# Plasmon dispersion and intrinsic damping from the dynamic kernel

The long-wavelength exchange-correlation kernel $f_L(\omega)$, taken at the plasma frequency, fixes both the $q^2$ dispersion of the plasmon and its $q^2$ linewidth. The derivation starts from momentum balance, which shows why the kernel stays finite and the width vanishes at $q=0$.

## Premises and conventions

1. The system is an infinite, unpolarised electron gas in its ground state, with density $n$, mass $m$ and a rigid uniform neutralising background. Electrons interact through the instantaneous Coulomb potential, with Fourier transform $v_q=e^2/(\varepsilon_0q^2)$.
2. First-order quantities vary as $e^{i\mathbf q\cdot\mathbf r-i\omega t}$, so a damped mode has $\mathrm{Im}\,\omega<0$. Potentials $V$ and $\phi$ are potential energies.
3. The external potential $V$ and the Hartree potential add to $\phi=V+v_qn_1$, where $n_1$ is the density amplitude. The proper response $\tilde\chi$ is defined by $n_1=\tilde\chi\phi$, and the kernel by
$$\tilde\chi^{-1}(q,\omega)=\chi_0^{-1}(q,\omega)-f(q,\omega),\qquad f_L(\omega)=\lim_{q\to0}f(q,\omega),$$
with $\chi_0$ the response of the non-interacting gas. The limit is taken at fixed $\omega\neq0$.
4. Near $\omega_p=\sqrt{ne^2/(\varepsilon_0m)}$, the stress produced by a small displacement has a Taylor expansion in $q$. Its coefficients are analytic in $\omega$ and continue smoothly from the upper half-plane across the real axis.

## Step 1: internal forces form a stress

Let $n_2(\mathbf r,\mathbf r')$ be the pair density and $c=n_2(\mathbf r,\mathbf r')-n(\mathbf r)n(\mathbf r')$ its correlated part. The product $n(\mathbf r)n(\mathbf r')$, together with the background, gives the Hartree force. The remaining force density is
$$\mathbf F(\mathbf r)=-\int d^3r'\,\nabla v(\mathbf r-\mathbf r')\,c(\mathbf r,\mathbf r').$$
Since $c$ is symmetric under exchange of its arguments and $\nabla v$ is odd, the Fourier transform can be antisymmetrised:
$$\mathbf F_{\mathbf q}=-\frac12\iint d^3r\,d^3r'\,\nabla v(\mathbf s)\,c(\mathbf r,\mathbf r')\left(e^{-i\mathbf q\cdot\mathbf r}-e^{-i\mathbf q\cdot\mathbf r'}\right),\qquad \mathbf s=\mathbf r-\mathbf r'.$$
The bracket vanishes at $q=0$: internal forces do not change the total momentum. For general $q$,
$$e^{-i\mathbf q\cdot\mathbf r}-e^{-i\mathbf q\cdot\mathbf r'}=-i\mathbf q\cdot\mathbf s\int_0^1d\lambda\,e^{-i\mathbf q\cdot(\mathbf r'+\lambda\mathbf s)} .$$
A factor $-iq_j$ can therefore be taken out, and $F_{\mathbf q,i}=-iq_j\Pi^{\rm int}_{ij}$. The kinetic momentum flux enters the momentum balance in the same divergence form. Let $\Pi$ be the first-order longitudinal component of the sum of both.

## Step 2: the proper response and the modulus

With $j$ the particle-current amplitude along $\mathbf q$, linearised momentum balance and continuity read
$$m\omega j=qn\phi+q\Pi,\qquad \omega n_1=qj .$$
Define the displacement $u$ by $j=-i\omega nu$. Continuity then gives $n_1=-iqnu$.

Under spatial inversion the longitudinal stress is even while the displacement is odd, so the coefficient linking them is odd in $q$. By premise 4 its expansion starts at first order:
$$\Pi=-iqM(\omega)u+O(q^3)u=\frac{M(\omega)}{n}n_1+O(q^2)n_1 .$$
Here $M$ is the complex longitudinal modulus. Eliminating $j$ and $\Pi$ gives
$$\tilde\chi^{-1}=\frac{\phi}{n_1}=\frac{m\omega^2}{nq^2}-\frac{M(\omega)}{n^2}+O(q^2).$$

## Step 3: the non-interacting gas

Let $n_{\mathbf k}$ be the Fermi-sphere occupation and $\Delta_{\mathbf k}=E_{\mathbf k+\mathbf q}-E_{\mathbf k}=\hbar qv_x+\hbar^2q^2/(2m)$, where $v_x$ is the velocity component along $\mathbf q$. The Lindhard response is
$$\chi_0=2\int\frac{d^3k}{(2\pi)^3}\frac{n_{\mathbf k}-n_{\mathbf k+\mathbf q}}{\hbar\omega-\Delta_{\mathbf k}} .$$
In the term with $n_{\mathbf k+\mathbf q}$, substitute $\mathbf k\to-\mathbf k-\mathbf q$, which reverses the sign of $\Delta_{\mathbf k}$. Hence
$$\chi_0=2\int\frac{d^3k}{(2\pi)^3}\,n_{\mathbf k}\frac{2\Delta_{\mathbf k}}{(\hbar\omega)^2-\Delta_{\mathbf k}^2}
=n\left[\frac{2\langle\Delta\rangle}{(\hbar\omega)^2}+\frac{2\langle\Delta^3\rangle}{(\hbar\omega)^4}+\dots\right].$$
The expansion holds for $\omega>v_Fq+\hbar q^2/(2m)$, where $|\Delta_{\mathbf k}|<\hbar\omega$ for every occupied state and $\chi_0$ is real.

Odd powers of $v_x$ average to zero over the sphere, and $\langle v_x^2\rangle=v_F^2/5$. Thus
$$\langle\Delta\rangle=\frac{\hbar^2q^2}{2m},\qquad \langle\Delta^3\rangle=\frac{3\hbar^4q^4v_F^2}{10m}+O(q^6),$$
and, since the fifth-power term contributes at order $q^6$,
$$\chi_0=\frac{nq^2}{m\omega^2}\left[1+\frac35\frac{v_F^2q^2}{\omega^2}+O(q^4)\right],\qquad
\chi_0^{-1}=\frac{m\omega^2}{nq^2}-\frac{3mv_F^2}{5n}+O(q^2).$$
Comparison with Step 2 identifies the free-gas modulus $M_0=\tfrac35nmv_F^2=\tfrac65nE_F$, where $E_F=mv_F^2/2$. Subtracting the inverse responses yields
$$f_L(\omega)=\frac{M(\omega)-M_0}{n^2}.$$
The terms in $1/q^2$ have cancelled, so the kernel has a finite limit.

## Step 4: the plasmon pole

A plasmon is a density oscillation with $V=0$. Then $\phi=v_qn_1$, and the condition is $v_q=\tilde\chi^{-1}=\chi_0^{-1}-f$. Inserting the expansion of $\chi_0^{-1}$ and multiplying by $nq^2/m$ gives
$$\omega^2=\omega_p^2+\frac35v_F^2q^2+\frac{nq^2}{m}f_L(\omega)+O(q^4).$$
The root differs from $\omega_p$ by $O(q^2)$. Analyticity of $f_L$ then allows $f_L(\omega)$ to be replaced by $f_L(\omega_p)$ at this order:
$$\boxed{\;\omega^2=\omega_p^2+\frac35v_F^2q^2+\frac{nq^2}{m}f_L(\omega_p)+O(q^4)\;}$$

Taking the square root and writing the real part as $\hbar\,\mathrm{Re}\,\omega=\hbar\omega_p+\alpha\hbar^2q^2/m+O(q^4)$ gives
$$\boxed{\;\alpha=\frac{3E_F}{5\hbar\omega_p}+\frac{n\,\mathrm{Re}f_L(\omega_p)}{2\hbar\omega_p}=\frac{\mathrm{Re}M(\omega_p)}{2n\hbar\omega_p}\;}$$
The dispersion is negative when $n\,\mathrm{Re}f_L(\omega_p)<-\tfrac65E_F$, or equivalently when $\mathrm{Re}M(\omega_p)<0$. The imaginary part of the root is
$$\mathrm{Im}\,\omega=\frac{nq^2}{2m\omega_p}\mathrm{Im}f_L(\omega_p)+O(q^4).$$

## Step 5: sign of the damping and linewidth

Let $\chi$ be the response to $V$, so that $n_1=\chi V$ and $\chi^{-1}=\tilde\chi^{-1}-v_q$. The mean power absorbed per volume is $-\tfrac12\omega\,\mathrm{Im}\chi\,|V|^2$. A system in its ground state cannot deliver net power to the drive, so $\mathrm{Im}\chi\le0$ for $\omega>0$, and $\mathrm{Im}\chi^{-1}\ge0$. Since $v_q$ and $\chi_0^{-1}$ are real here, $\mathrm{Im}f_L(\omega_p)\le0$. The pole is therefore damped or undamped, never growing.

The dielectric function is $\varepsilon=1-v_q\tilde\chi$. With the response of Step 2 and $M$ evaluated at $\omega_p$,
$$-\frac1\varepsilon=-1-\frac{\omega_p^2}{\omega^2-\omega_p^2-q^2M/(nm)} .$$
Define $\Omega^2=\omega_p^2+q^2\mathrm{Re}M/(nm)$ and $\Gamma=-q^2\mathrm{Im}M/(nm\omega_p)$. The loss function is
$$\mathrm{Im}\left(-\frac1\varepsilon\right)=\frac{\omega_p^3\Gamma}{(\omega^2-\Omega^2)^2+\omega_p^2\Gamma^2}.$$
Across the peak $\omega-\Omega=O(q^2)$, so $\omega^2-\Omega^2=2\omega_p(\omega-\Omega)+O(q^4)$. Half maximum is reached at $|\omega-\Omega|=\Gamma/2$ to leading order. Because $M_0$ is real, $\mathrm{Im}M=n^2\mathrm{Im}f_L$, and the full width at half maximum, as an angular frequency, is
$$\boxed{\;\Gamma=\frac{nq^2}{m\omega_p}\left|\mathrm{Im}f_L(\omega_p)\right|+O(q^4)\;}$$

This width vanishes at $q=0$ because internal forces enter as the divergence of a stress, and the stress itself requires a displacement gradient. A force that removes total momentum changes this result. Adding a friction force density $-mj/\tau$ replaces $\omega^2$ in the leading term of $\tilde\chi^{-1}$ by $\omega(\omega+i/\tau)$. At $q=0$ the mode then obeys $\omega(\omega+i/\tau)=\omega_p^2$, with $\mathrm{Im}\,\omega=-1/(2\tau)$ for $\omega_p\tau>1/2$. Its damping survives at $q=0$.

## Numerical illustration: negative dispersion in a low-density metal

Consider a model metal line whose conduction electrons are treated as the infinite gas above, with the free-electron mass. Its assumed density parameter is $r_s=5.5$, defined by $n=3/(4\pi r_s^3a_0^3)$ with $a_0$ the Bohr radius. This gives $n=9.68 \times 10^{21}$ cm$^{-3}$, $E_F=1.66$ eV and $\hbar\omega_p=3.65$ eV.

Assume that at $q=0.2$ Å$^{-1}$ the loss peak is displaced by $-0.05$ eV from its $q=0$ position and has an intrinsic full width of $0.03$ eV. The upper edge of the single-pair continuum, $\hbar v_Fq+\hbar^2q^2/(2m)$, is $1.16$ eV. It lies below the plasmon energy, as Step 3 requires.

The displacement gives the dispersion coefficient
$$\alpha=\frac{m}{\hbar^2q^2}\,(−0.05\ \text{eV})=−0.164.$$
Inverting the two boxed relations for $\alpha$ and $\Gamma$, truncated at order $q^2$, gives
$$n\,\mathrm{Re}f_L(\omega_p)=2\hbar\omega_p\alpha-\frac65E_F=−3.19\ \text{eV},$$
$$n\,\mathrm{Im}f_L(\omega_p)=-\frac{m\,\hbar\omega_p\,\hbar\Gamma}{\hbar^2q^2}=−0.360\ \text{eV}.$$
The real part equals $-1.92\,E_F$, below the threshold $-\tfrac65E_F$ for negative dispersion. The corresponding modulus per electron is $\mathrm{Re}M/n=-1.20$ eV. 

Inserting these values into the loss function of Step 5, without linearising $\omega^2-\Omega^2$, gives a peak displacement of $-0.0503$ eV and a full width of $0.0304$ eV. Both agree with the assumed readings within 2 percent. At $q=0.1$ Å$^{-1}$ the same kernel gives a displacement of $-0.0125$ eV and a width of $0.00750$ eV, each reduced in proportion to $q^2$.

The energy $\hbar\omega$ of the loss peak and of its two half-maximum points is plotted against $q$ for $r_s=5.5$, with $f_L(\omega_p)$ held at the value found above; the peak position for $f_L=0$ is shown for comparison. The kernel turns the upward dispersion of the peak into a downward one. The half-maximum curves meet at $q=0$, where the intrinsic width vanishes, and separate as $q$ grows.

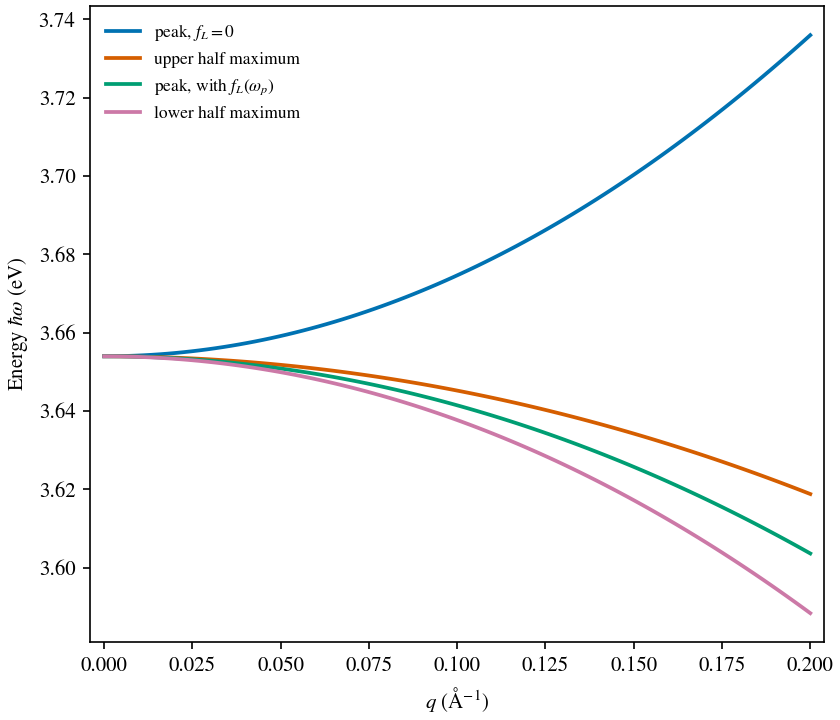

